# Far-field overlay left by heat absorbed in one exposure field

**Statement.** A flat elastic wafer of thickness $h$ slides without friction. Heat $Q$ is deposited symmetrically about its centre and none is lost. As the wafer radius $R\to\infty$ at fixed $r$, the outward displacement at every radius $r$ that encloses all the heat is

$$u(r)=\frac{(1+\nu)\,\alpha Q}{2\pi\rho c\,h\,r}.$$

Here $\nu$ is Poisson's ratio, $\alpha$ the linear expansion coefficient and $\rho c$ the heat capacity per volume. $T$ denotes the temperature rise above the initial uniform temperature, and tensile stress is positive. The comments below take the statement phrase by phrase.

## "Free-sliding": the stresses that vanish

No friction means no in-plane traction on the back face. With stress-free faces and $T$ uniform through the thickness, the wafer stays flat and is in plane stress. Inertia is left out, and $E$, $\nu$, $\alpha$ and $\rho c$ are constants. The radial and hoop strains are $u'$ and $u/r$, so

$$\sigma_r=\frac{E}{1-\nu^2}\left[u'+\nu\frac ur-(1+\nu)\alpha T\right],\qquad
\sigma_\theta=\frac{E}{1-\nu^2}\left[\frac ur+\nu u'-(1+\nu)\alpha T\right].$$

Radial equilibrium, $\sigma_r'+(\sigma_r-\sigma_\theta)/r=0$, then becomes

$$\frac{d}{dr}\left[\frac1r\frac{d(ru)}{dr}\right]=(1+\nu)\alpha\frac{dT}{dr}.$$

The free outer edge adds $\sigma_r(R)=0$.

## The smallest model: two zones, three coefficients

Let $T=T_0$ for $r<a$ and $T=0$ for $a<r<R$. The right-hand side of the equilibrium equation vanishes inside each zone, so each zone has the solutions $r$ and $1/r$. A finite displacement at the centre excludes $1/r$ there:

$$u=Ar\quad(r<a),\qquad u=Br+\frac Cr\quad(a<r<R).$$

The radial stresses follow from Hooke's law:

$$\sigma_r=\frac{E(A-\alpha T_0)}{1-\nu}\quad(r<a),\qquad
\sigma_r=E\left[\frac{B}{1-\nu}-\frac{C}{(1+\nu)r^2}\right]\quad(r>a).$$

Three conditions fix the three coefficients.

- Continuous displacement at $a$: $A-B=C/a^2$.
- Continuous radial stress at $a$: $A-B-\alpha T_0=-\dfrac{1-\nu}{1+\nu}\dfrac{C}{a^2}$.
- Free edge at $R$: $B=\dfrac{1-\nu}{1+\nu}\dfrac{C}{R^2}$.

Subtracting the second condition from the first gives

$$\alpha T_0=\frac{C}{a^2}\left(1+\frac{1-\nu}{1+\nu}\right)=\frac{2C}{(1+\nu)a^2}.$$

Hence

$$C=\frac{1+\nu}{2}\alpha T_0a^2,\qquad B=\frac{1-\nu}{2}\alpha T_0\frac{a^2}{R^2},\qquad A=B+\frac{1+\nu}{2}\alpha T_0.$$

The heat is $Q=\rho c\,h\,\pi a^2T_0$. Temperature and radius therefore enter $B$ and $C$ through the product $T_0a^2=Q/(\pi\rho c h)$:

$$C=\frac{(1+\nu)\alpha Q}{2\pi\rho c h},\qquad B=\frac{(1-\nu)\alpha Q}{2\pi\rho c hR^2}.$$

For $R\to\infty$, $B$ vanishes and $u=C/r$ is the stated result. The radius $a$ has dropped out. Young's modulus has dropped out too, because it multiplies every stress in a uniform plate.

## "Axisymmetrically": from one disc to any profile

Stack concentric discs with temperature steps $\Delta T_i$ and radii $a_i$. The equations are linear, so the outer coefficients add:

$$C=\frac{1+\nu}{2}\alpha\sum_i\Delta T_i\,a_i^2=(1+\nu)\alpha\int_0^\infty T\,r\,dr.$$

The second equality holds because one disc contributes $\Delta T_ia_i^2/2$ to the integral. The integral equals $Q/(2\pi\rho c h)$, which returns the coefficient of the two-zone model.

Direct integration of the equilibrium equation gives the same answer and also covers radii inside the heated zone. Write $Q(r)$ for the heat inside radius $r$. Then

$$u(r)=\frac{\alpha}{2\pi\rho c h}\left[(1+\nu)\frac{Q(r)}{r}+(1-\nu)\frac{Q(R)\,r}{R^2}\right].$$

For the step profile and $r>a$, $Q(r)=Q(R)=Q$, and the two terms are $C/r$ and $Br$ of the smallest model. The general statement and the model agree term by term.

## "Heat $Q$": numbers for one field

Take a dose of 30 mJ/cm² on a field of 26 mm by 33 mm, and let all of it become heat in a silicon wafer 775 µm thick. Then the heat is 0.257 J. A disc of equal area has a radius of 16.5 mm.

The expansion coefficient is 2.6 ppm/K at 293 K (compiled value, Kaye and Laby Online). The heat capacity per volume is an assumed 1.6 × 10⁶ J/(m³ K). The displacements below are therefore those of a model wafer.

Poisson's ratio needs a convention, since silicon is cubic. Let the model wafer be cut parallel to a cube face, with the elastic constants $C_{11}$ = 165.64 GPa, $C_{12}$ = 63.94 GPa and $C_{44}$ = 79.51 GPa (compiled values, Oses 2018). Zero normal stress gives $\varepsilon_z=-(C_{12}/C_{11})(\varepsilon_x+\varepsilon_y)$, and the in-plane stiffnesses become

$$Q_{11}=C_{11}-\frac{C_{12}^2}{C_{11}},\qquad Q_{12}=C_{12}-\frac{C_{12}^2}{C_{11}}.$$

The in-plane area stiffness $k=(Q_{11}+Q_{12})/2$ does not depend on direction. The shear stiffness at angle $\varphi$ to a cube axis is $C_{44}\cos^{2}(2\varphi)+\tfrac{1}{2}(Q_{11}-Q_{12})\sin^{2}(2\varphi)$. Its angular mean is

$$\mu=\frac{1}{2}\left[C_{44}+\frac{Q_{11}-Q_{12}}{2}\right].$$

The isotropic substitute plate is defined by this $k$ and this $\mu$. In an isotropic plate $k=E/[2(1-\nu)]$ and $\mu=E/[2(1+\nu)]$, so

$$\nu=\frac{k-\mu}{k+\mu}.$$

This gives a Poisson's ratio of 0.161 and a far-field coefficient $C$ of 99.7 µm².

## "Independent of how far the heat has diffused"

Keep $Q$ fixed and let the uniform disc grow. The table evaluates the two-zone model for $R\to\infty$, with the observer at a radius of 50 mm.

| Disc radius (mm) | $T_0$ (K) | $u$ at the disc's rim (nm) | $u$ at the observer (nm) |
|---:|---:|---:|---:|
| 16.5 | 0.242 | 6.03 | 1.99 |
| 25 | 0.106 | 3.99 | 1.99 |
| 40 | 0.0413 | 2.49 | 1.99 |

The rim displacement $C/a$ falls as the disc grows, while the observer's displacement stays fixed. A far-field displacement thus determines $Q$ when the material constants are known, but not the width of the heated zone.

## "Outside the heated zone": a diffusing profile has a tail

Let the initial profile be a Gaussian of width $w$ in an infinite plate, with diffusivity $D=\kappa/(\rho c)$, where $\kappa$ is the thermal conductivity. The solution of $\partial_tT=D\nabla^2T$ is

$$T(r,t)=\frac{Q}{\pi\rho c h\,W^2}\,e^{-r^2/W^2},\qquad W^2=w^2+4Dt.$$

This profile has no sharp rim. Integration gives the enclosed heat $Q(r)=Q\,(1-e^{-r^2/W^2})$, and the general formula of the comment on "Axisymmetrically" yields

$$u(r,t)=\frac Cr\left(1-e^{-r^2/W^2}\right).$$

The heat that lies beyond the observer is missing from the displacement. If a missing fraction $\delta$ is allowed, the far-field law may be used until

$$t_\delta=\frac{1}{4D}\left[\frac{r^2}{\ln(1/\delta)}-w^2\right].$$

Take a conductivity of 130 W/(m K) (compiled value, Ioffe Institute), an assumed initial width of 15 mm and an allowed fraction of 0.01. At a radius of 50 mm this gives a time $t_\delta$ of 0.978 s.

The outward displacement $u(r,t)$ in the infinite plate is plotted against radius at three times, with the heat fixed at 0.257 J and the initial width at 15 mm, together with the far-field law $C/r$. As the heat spreads, the curves join the law at ever larger radii. At the observer's radius of 50 mm the curve for $t_\delta$ still lies close to the law, while the one for $5t_\delta$ falls short of it by 25 %.

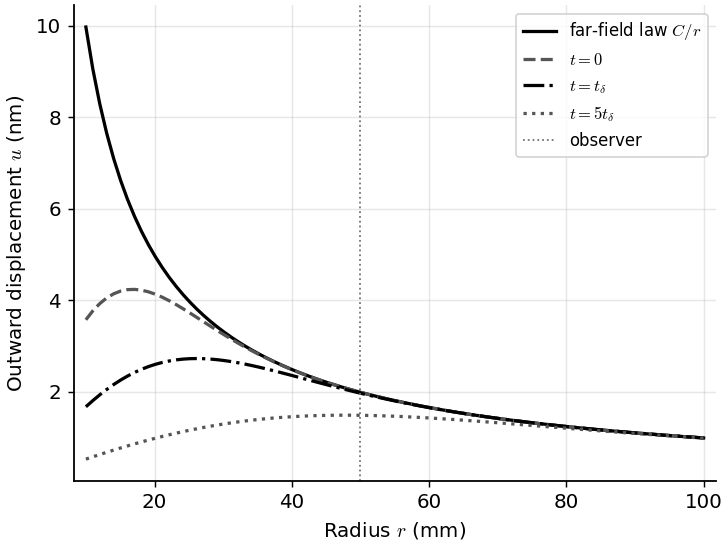

## "Deposited": from the surface into the thickness

The plane-stress model takes $T$ as uniform through $h$, whereas the dose is taken to enter at the top face. With both faces insulated, the slowest-decaying temperature variation across the thickness is

$$\cos\left(\frac{\pi z}{h}\right)e^{-t/\tau},\qquad \tau=\frac{h^2}{\pi^2D}.$$

The cosine has zero slope at $z=0$ and $z=h$, as insulation requires, and the diffusion equation fixes $\tau$. For the model wafer $\tau$ is 0.749 ms, which is less than a hundredth of $t_\delta$. The variation across the thickness therefore decays by many factors of $e$ before the missing fraction at the observer reaches $\delta$.

## "Large wafer": the term that the edge adds

For a heated field at the centre of a finite wafer, the two-zone model gives

$$u(r)=\frac Cr\left[1+\frac{1-\nu}{1+\nu}\,\frac{r^2}{R^2}\right],\qquad a<r\le R.$$

The second term comes from the free edge. For a wafer radius of 150 mm the two parts are as follows.

| $r$ (mm) | $C/r$ (nm) | $Br$ (nm) | Total $u$ (nm) |
|---:|---:|---:|---:|
| 50 | 1.99 | 0.160 | 2.15 |
| 100 | 0.997 | 0.320 | 1.32 |
| 150 | 0.665 | 0.481 | 1.15 |

"Large" can be made a condition on $r$. The edge term stays below a fraction $\delta$ of the far-field term if

$$r<R\sqrt{\delta\,\frac{1+\nu}{1-\nu}}.$$

For a fraction of 0.01 the bound is 17.6 mm, while the heated disc itself reaches 16.5 mm. At the radii in the table, the finite-wafer formula is needed for that accuracy.

The edge term is linear in $r$. It is therefore a uniform magnification of the wafer, with relative size $B$, and a magnification correction can remove it. The term $C/r$ has a different shape and cannot be removed in that way over a range of radii.

## Where the factor $1+\nu$ comes from

To first order, unconstrained heating would enlarge the area of the hot disc by $2\alpha T_0\pi a^2=2\alpha Q/(\rho c h)$. In the infinite plate, the area pushed outward through a circle of radius $r>a$ is, to the same order,

$$2\pi r\,u=\frac{(1+\nu)\alpha Q}{\rho c h}.$$

This is the fraction $(1+\nu)/2$ of the free growth. The remainder is held back by compression. With $B=0$, the stress in the hot disc is

$$\sigma_r=\sigma_\theta=\frac{E}{1-\nu}\left[\frac{1+\nu}2-1\right]\alpha T_0=-\frac{E\alpha T_0}{2}.$$

Equal stresses $\sigma$ in both directions change the area by the relative amount $2(1-\nu)\sigma/E$, here $-(1-\nu)\alpha T_0$. Adding the free growth $2\alpha T_0$ leaves $(1+\nu)\alpha T_0$, which is twice the radial strain $A$ and hence the relative area growth of the disc.

At the edge of a finite wafer the two terms of $u$ combine to

$$u(R)=\frac{\alpha Q}{\pi\rho c hR},\qquad 2\pi R\,u(R)=\frac{2\alpha Q}{\rho c h}.$$

The full free growth appears there, and $\nu$ cancels. By the general formula of the comment on "Axisymmetrically", this edge value holds for any axisymmetric distribution of the heat, including one that has reached the edge.

## From displacement to "overlay"

Define overlay as the position of the new pattern minus that of the old one, after the wafer has returned to its initial temperature. Suppose that a second field is printed while the heat of the first is still present, and that the exposure tool applies no correction. The tool prints at the nominal position $\mathbf x$. To first order, the material point found there is $\mathbf x-\mathbf u(\mathbf x)$. After cooling, the new pattern sits at that point, and the old pattern with the same nominal position sits at $\mathbf x$. Hence

$$\text{overlay}=-\mathbf u(\mathbf x).$$

The wafer moves outward, and the recorded error points inward, towards the field that was heated.

Now expand the far field $\mathbf u=C\,\mathbf x/|\mathbf x|^2$ to first order about a field centre at $(r,0)$:

$$u_x\simeq\frac Cr-\frac{C}{r^2}\,\xi,\qquad u_y\simeq\frac{C}{r^2}\,\eta,$$

where $\xi$ and $\eta$ are measured from that centre. The leading term is a translation. The two gradients are equal and opposite, so the mean magnification of the second field is zero to this order. Correcting its translation and its mean magnification leaves both gradients in place. For a centre at 50 mm, the gradient term in $u_x$ at half the field width, 13 mm from the centre, has a magnitude of 0.518 nm.

## "One exposure field": a rectangle in place of the disc

In the infinite plate, letting $a\to0$ at fixed heat turns the smallest model into a point source. Displacements from separate sources add. With $z=x+iy$, one source at $z'$ that carries all the heat gives $u_x-iu_y=C/(z-z')$. Averaging over a uniformly heated, centred rectangle with sides $L_x$ and $L_y$ gives, for points farther from the centre than its corners,

$$u_x-iu_y=\frac Cz\left[1+\frac{\langle z'^2\rangle}{z^2}+\dots\right],\qquad \langle z'^2\rangle=\frac{1}{3}\left[\left(\frac{L_x}{2}\right)^2-\left(\frac{L_y}{2}\right)^2\right].$$

The term in $\langle z'\rangle$ vanishes because the rectangle is centred. The leading coefficient is that of the disc, so the $1/r$ law remains the leading far field. With $L_x$ = 26 mm and $L_y$ = 33 mm, the second-order term on the $x$ axis at 50 mm changes the displacement by −1.4 %. On the $y$ axis at the same distance $z^2$ is negative, and this change has the opposite sign.

## The result with its premises

For a central, axisymmetric heated zone in a uniform, isotropic, frictionless plate without heat loss,

$$u(r)=\frac{\alpha Q}{2\pi\rho c h}\left[\frac{1+\nu}{r}+\frac{(1-\nu)r}{R^2}\right]$$

at every radius that encloses all the heat. The limit $R\to\infty$ leaves the $1/r$ law.